# Regular-solution monolayer segregation and the Wynblatt–Ku formula

## Statement

Let a substitutional alloy A$_{1-x}$B$_x$ fill a lattice that ends in a flat surface. Each bulk site has $z=z_l+2z_v$ nearest neighbours: $z_l$ in its own layer and $z_v$ in each of the two adjacent layers. A surface site lacks the $z_v$ neighbours above it. For fcc(111), $z_l=6$, $z_v=3$ and $z=12$.

The conventions are these.

- $e_{AA}$, $e_{BB}$ and $e_{AB}$ are energies per bond, negative for attraction, and
$$w=e_{AB}-\tfrac12(e_{AA}+e_{BB}).$$
Negative $w$ favours unlike neighbours.
- $a$ is the area per surface atom, common to both species. $\gamma_A$ and $\gamma_B$ are the surface energies of pure A and pure B on this lattice.
- $x$ is the atomic fraction of B in every layer below the first, and $x_s$ is that in the first layer.
- $E_{el}\ge 0$ is the elastic energy stored by one B atom below the first layer. A B atom in the first layer stores none.
- $\Delta H_{seg}$ is the enthalpy change when a B atom from deep in the bulk trades places with an A atom of the first layer. The pressure is zero, so enthalpy and energy coincide.

Then

$$\boxed{\Delta H_{seg}=(\gamma_B-\gamma_A)a+2w\left[z_l(x-x_s)+z_v\left(x-\tfrac12\right)\right]-E_{el}}$$

and the surface composition solves the McLean equation

$$\frac{x_s}{1-x_s}=\frac{x}{1-x}\exp\left(-\frac{\Delta H_{seg}}{k_BT}\right).$$

Since $\Delta H_{seg}$ contains $x_s$, the two equations are solved together. Negative $\Delta H_{seg}$ means $x_s>x$, an enrichment in B. In the dilute limit $x\to0$,

$$\Delta H_{seg}\to(\gamma_B-\gamma_A)a-z_vw-E_{el}.$$

## First derivation: exchange of two atoms

**Surface energies from bonds.** Cleaving a pure crystal of A between two layers breaks $z_v$ bonds per surface atom of either half. The energy spent is $-z_ve_{AA}$, and it creates two surfaces of area $a$. With the same count for B,

$$\gamma_Aa=-\tfrac12z_ve_{AA},\qquad \gamma_Ba=-\tfrac12z_ve_{BB}.$$

**One neighbour.** Replace an A atom by a B atom and look at one neighbour, which is B with probability $c$. If the neighbour is B, the bond changes from $e_{AB}$ to $e_{BB}$. If it is A, the bond changes from $e_{AA}$ to $e_{AB}$. The mean change is

$$\varphi(c)=c(e_{BB}-e_{AB})+(1-c)(e_{AB}-e_{AA}).$$

The definition of $w$ gives $e_{BB}-e_{AB}=\tfrac12(e_{BB}-e_{AA})-w$ and $e_{AB}-e_{AA}=\tfrac12(e_{BB}-e_{AA})+w$. Therefore

$$\varphi(c)=\tfrac12(e_{BB}-e_{AA})+w(1-2c).$$

**The exchange.** Putting B in place of A at a surface site costs $z_l\varphi(x_s)+z_v\varphi(x)$ on average. Putting A in place of B at a bulk site costs $-z\varphi(x)$ in bonds and releases $E_{el}$. The two sites are far apart, so they share no neighbours and the costs add:

$$\Delta H_{seg}=z_l\varphi(x_s)+z_v\varphi(x)-(z_l+2z_v)\varphi(x)-E_{el}$$

$$=z_l[\varphi(x_s)-\varphi(x)]-z_v\varphi(x)-E_{el}.$$

The first bracket equals $2w(x-x_s)$. The second term is

$$-z_v\varphi(x)=-\tfrac12z_v(e_{BB}-e_{AA})-z_vw(1-2x)=(\gamma_B-\gamma_A)a+2wz_v\left(x-\tfrac12\right).$$

Their sum with $-E_{el}$ is the boxed enthalpy.

**The equilibrium.** Fix the occupation of all other sites. The configuration with B at the surface site and A at the bulk site and the configuration with the two atoms interchanged contain the same numbers of atoms. Their canonical probabilities have the ratio $\exp(-\Delta E/k_BT)$, where $\Delta E$ is the exchange energy in those surroundings. Replace $\Delta E$ by its mean $\Delta H_{seg}$. The ratio then no longer depends on the surroundings. With independent occupations, the two configurations of the pair have probabilities $x_s(1-x)$ and $(1-x_s)x$, so

$$\frac{x_s(1-x)}{(1-x_s)x}=\exp\left(-\frac{\Delta H_{seg}}{k_BT}\right),$$

which is the McLean equation.

**The dilute limit.** For $0\le x,x_s\le1$ the enthalpy is bounded. The exponential is then bounded at fixed $T>0$, and $x\to0$ forces $x_s\to0$. Setting both fractions to zero in the bracket leaves $2w(-z_v/2)=-z_vw$, as stated. The enrichment ratio $x_s/x$ tends to the Boltzmann factor of this limiting enthalpy.

## Second derivation: minimum of the grand potential

This route follows no single exchange. It writes the energy of the whole crystal and minimises a free-energy bound with respect to the layer compositions.

**Energy of a configuration.** Let $p_i=1$ if site $i$ holds B and $p_i=0$ if it holds A, and let $z_i$ be the number of neighbours of site $i$. Then

$$E=\tfrac12\sum_iz_i\left[e_{AA}(1-p_i)+e_{BB}p_i\right]+w\sum_{\langle ij\rangle}\left[p_i(1-p_j)+p_j(1-p_i)\right]+E_{el}\sum_{i\,\in\,\text{below}}p_i.$$

The first sum gives each atom half of every bond it would have in its own pure element. An AA or BB bond thus receives its full energy. An AB bond receives $\tfrac12(e_{AA}+e_{BB})$, and the second sum supplies the missing $w$. The last sum runs over the sites below the first layer.

**The bound.** The number of sites is fixed, and $\Delta\mu=\mu_B-\mu_A$ controls the composition. The Gibbs–Bogoliubov inequality states that the grand potential does not exceed

$$\langle E\rangle_0-\Delta\mu\left\langle\sum_ip_i\right\rangle_0-TS_0$$

for any trial distribution. Take independent occupations with mean $y$ in the first layer and mean $c$ in all others. Write

$$s(c)=c\ln c+(1-c)\ln(1-c),$$

so that the entropy per site is $-k_Bs$.

**Bulk.** There are $z/2$ bonds per site, each of AB type with probability $2c(1-c)$. The bulk contribution per site is

$$g(c)=\tfrac z2\left[e_{AA}(1-c)+e_{BB}c\right]+zwc(1-c)+E_{el}c+k_BTs(c)-\Delta\mu\,c.$$

The bulk has infinitely many layers, so its composition minimises $g$ whatever the surface does. For $w\le0$ the second derivative $g''=-2zw+k_BT/[c(1-c)]$ is positive and the minimum is unique. Setting $g'(x)=0$ gives

$$\Delta\mu=\tfrac z2(e_{BB}-e_{AA})+zw(1-2x)+E_{el}+k_BT\ln\frac{x}{1-x}.$$

**Surface.** A first-layer site has $z-z_v$ neighbours. Per surface site there are $z_l/2$ bonds in the layer and $z_v$ bonds to the layer below. The terms that contain $y$ are collected in

$$\omega(y)=\tfrac12(z-z_v)\left[e_{AA}(1-y)+e_{BB}y\right]+w\left\{z_ly(1-y)+z_v[y(1-x)+x(1-y)]\right\}+k_BTs(y)-\Delta\mu\,y.$$

Its derivative is

$$\omega'(y)=\tfrac12(z-z_v)(e_{BB}-e_{AA})+w[z_l(1-2y)+z_v(1-2x)]+k_BT\ln\frac{y}{1-y}-\Delta\mu.$$

Insert $\Delta\mu$. The pure-element terms leave $-\tfrac12z_v(e_{BB}-e_{AA})$. This is $(\gamma_B-\gamma_A)a$, because the first sum in $E$ changes by $-\tfrac12z_ve_{AA}$ or $-\tfrac12z_ve_{BB}$ per surface atom when a pure crystal is cut. The coefficient of $w$ becomes

$$z_l(1-2y)+z_v(1-2x)-(z_l+2z_v)(1-2x)=2\left[z_l(x-y)+z_v\left(x-\tfrac12\right)\right].$$

The condition $\omega'(x_s)=0$ therefore reads

$$k_BT\left[\ln\frac{x_s}{1-x_s}-\ln\frac{x}{1-x}\right]+(\gamma_B-\gamma_A)a+2w\left[z_l(x-x_s)+z_v\left(x-\tfrac12\right)\right]-E_{el}=0.$$

The terms without $k_BT$ are the boxed enthalpy, and the whole line is the logarithm of the McLean equation multiplied by $k_BT$. One minimisation has delivered both.

## Consequences for negative $w$

**One solution.** The derivative $\omega'(y)$ runs from $-\infty$ at $y\to0$ to $+\infty$ at $y\to1$, and

$$\omega''(y)=\frac{k_BT}{y(1-y)}-2wz_l.$$

For $w\le0$ this is positive. There is exactly one root $x_s$, and it is the minimum of $\omega$.

**Which species segregates.** Because $\omega'$ increases, its root lies above $x$ if and only if $\omega'(x)<0$. At $y=x$ the logarithms cancel, so B enriches the surface if and only if

$$(\gamma_A-\gamma_B)a+E_{el}>|w|z_v(1-2x).$$

**Interactions oppose the enrichment.** Suppose that $w<0$, $x<\tfrac12$ and $x_s>x$. Then $z_l(x-x_s)$ and $z_v(x-\tfrac12)$ are both negative, and multiplication by $2w$ makes both contributions to $\Delta H_{seg}$ positive. The McLean equation then yields a smaller $x_s$ than it would for $w=0$ with the other parameters unchanged.

**Temperature.** Keep $x$ and the energy parameters fixed and differentiate the logarithmic McLean equation:

$$\frac{dx_s}{dT}=\frac{\Delta H_{seg}}{k_BT^2}\left[\frac{1}{x_s(1-x_s)}-\frac{2wz_l}{k_BT}\right]^{-1}.$$

For $w\le0$ the bracket is positive, so an enriched surface loses B on heating.

## The elastic term

A value of $E_{el}$ follows from a sphere of radius $r_B$ and bulk modulus $K_B$ forced into a hole of radius $r_A$. The hole lies in an infinite isotropic matrix of shear modulus $G_A$, and linear elasticity is assumed.

Let the hole widen by $u$ and the sphere shrink by $v$, with $u+v=r_B-r_A$. The radial displacement in the matrix is $C/r^2$ with $C=ur_A^2$. The strains are $-2C/r^3$ along the radius and $C/r^3$ in the two transverse directions. Their trace vanishes, and the energy density is $G_A$ times the sum of their squares:

$$\int_{r_A}^{\infty}\frac{6G_AC^2}{r^6}\,4\pi r^2\,dr=\frac{8\pi G_AC^2}{r_A^3}=8\pi G_Ar_Au^2.$$

The sphere has the uniform volume strain $-3v/r_B$ and the energy

$$\tfrac12K_B\left(\frac{3v}{r_B}\right)^2\frac{4\pi r_B^3}{3}=6\pi K_Br_Bv^2.$$

The sum of two such quadratic energies at fixed $u+v$ has the minimum $k_1k_2(u+v)^2/(k_1+k_2)$, with $k_1=6\pi K_Br_B$ and $k_2=8\pi G_Ar_A$. Hence

$$E_{el}=\frac{24\pi K_BG_Ar_Ar_B(r_B-r_A)^2}{3K_Br_B+4G_Ar_A}.$$

The expression is positive for either sign of $r_B-r_A$, so larger and smaller solutes alike release elastic energy by moving from the bulk to the first layer.

## A model of the Ag–Au(111) kind

Take a model fcc(111) alloy in which the matrix A has the elastic constants of Au and the solute B those of Ag. The compiled room-temperature values (Blaschke) are

- Au: $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa, $C_{44}=$ 42 GPa;
- Ag: $C_{11}=$ 123.99 GPa, $C_{12}=$ 93.67 GPa.

The model keeps them unchanged at its temperature of 600 K. With $K_B=(C_{11}+2C_{12})/3$ for the solute and the Voigt average $G_A=(C_{11}-C_{12}+3C_{44})/5$ for the matrix, $K_B=$ 104 GPa and $G_A=$ 31.1 GPa.

The remaining parameters are assumed:

- $r_A=$ 0.144 nm and $r_B=$ 0.145 nm;
- $\gamma_A=$ 1.5 J/m² and $\gamma_B=$ 1.2 J/m²;
- $w=$ −15 meV.

Neighbours in the layer are $2r_A$ apart, so $a=2\sqrt3\,r_A^2=$ 0.0718 nm². The surface-energy term is $(\gamma_B-\gamma_A)a=$ −135 meV, and the elastic energy is $E_{el}=$ 0.503 meV. The dilute limit of $\Delta H_{seg}$ is −90.0 meV.

Solving the two equations together gives the following values. The lateral term is $2wz_l(x-x_s)$ and the vertical term is $2wz_v(x-\tfrac12)$.

| $x$ | $x_s$ | lateral term (meV) | vertical term (meV) | $\Delta H_{seg}$ (meV) |
|---|---|---|---|---|
| 0.02 | 0.0871 | 12.1 | 43.2 | −79.7 |
| 0.05 | 0.175 | 22.5 | 40.5 | −72.0 |
| 0.1 | 0.284 | 33.2 | 36 | −65.8 |

The solute enriches the surface in all three rows. Each enthalpy lies above the dilute limit, because the difference $2w[z_l(x-x_s)+z_vx]$ is positive for $w<0$ once $x_s>(1+z_v/z_l)x$. For fcc(111) this threshold is $3x/2$.

At $x=$ 0.1, setting $w=0$ would raise $x_s$ from 0.284 to 0.602. With the assumed $w$, the temperature coefficient there is $dx_s/dT=$ −2.53 × 10⁻⁴ K⁻¹. These compositions and enthalpies belong to the model, since they rest on its assumed parameters.

The plot below shows $x_s$ against $x$ at 600 K for the assumed $w$ and for $w=0$, with the other parameters of the model held fixed. Both curves lie above the line $x_s=x$, so B enriches the surface throughout the plotted range. The curve for the assumed $w$ stays below the one for $w=0$, as the interactions oppose the enrichment.

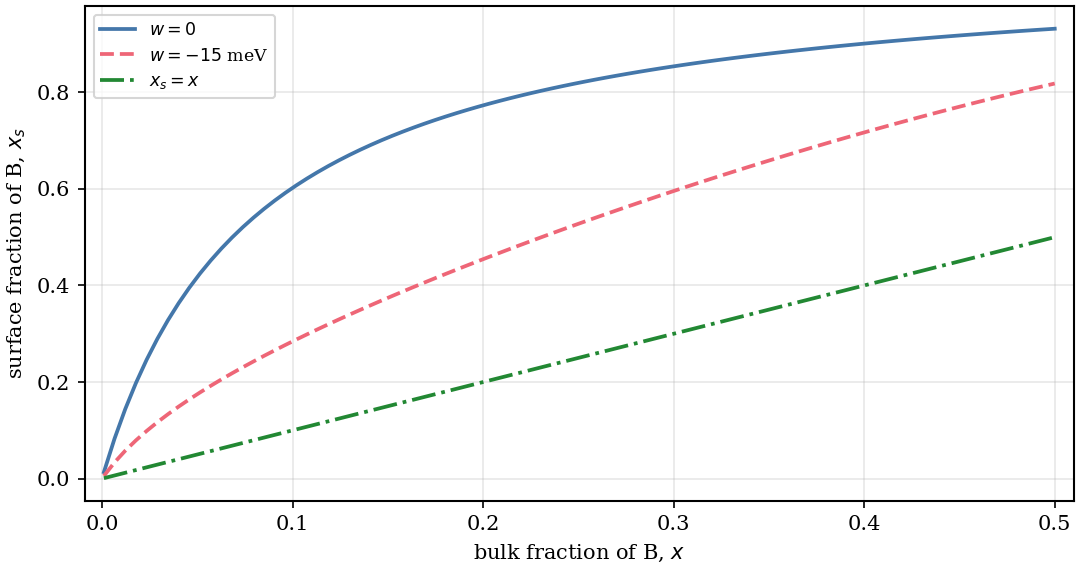

## What each route assumes

**Both routes** assume

- nearest-neighbour pair energies that do not depend on composition or on distance from the surface;
- one lattice and one area $a$ for both elements;
- random occupation within each layer, hence no ordered arrangement of A and B;
- composition $x$ in every layer below the first;
- an elastic energy proportional to the number of B atoms below the first layer, as for misfit centres that do not interact;
- no entropy other than that of mixing.

**The exchange route** further replaces the exchange energy in the Boltzmann factor by its mean over the surroundings. It uses the canonical probability ratio of two configurations, and needs neither a chemical potential nor a formula for the entropy.

**The grand-potential route** does not average inside a Boltzmann factor. It restricts the trial distribution to independent sites and takes the minimum of the resulting upper bound as the grand potential. It needs the mixing entropy and a bulk reservoir that fixes $\Delta\mu$.

The fixed composition of the second layer is a constraint. Exchanging a bulk B atom with a second-layer A atom changes the mean energy by

$$z_l\varphi(x)+z_v\varphi(x)+z_v\varphi(x_s)-z\varphi(x)=2wz_v(x-x_s).$$

For $w<0$ and $x_s>x$ this is positive: a B-rich first layer drives B out of the second. The monolayer result holds that response at zero.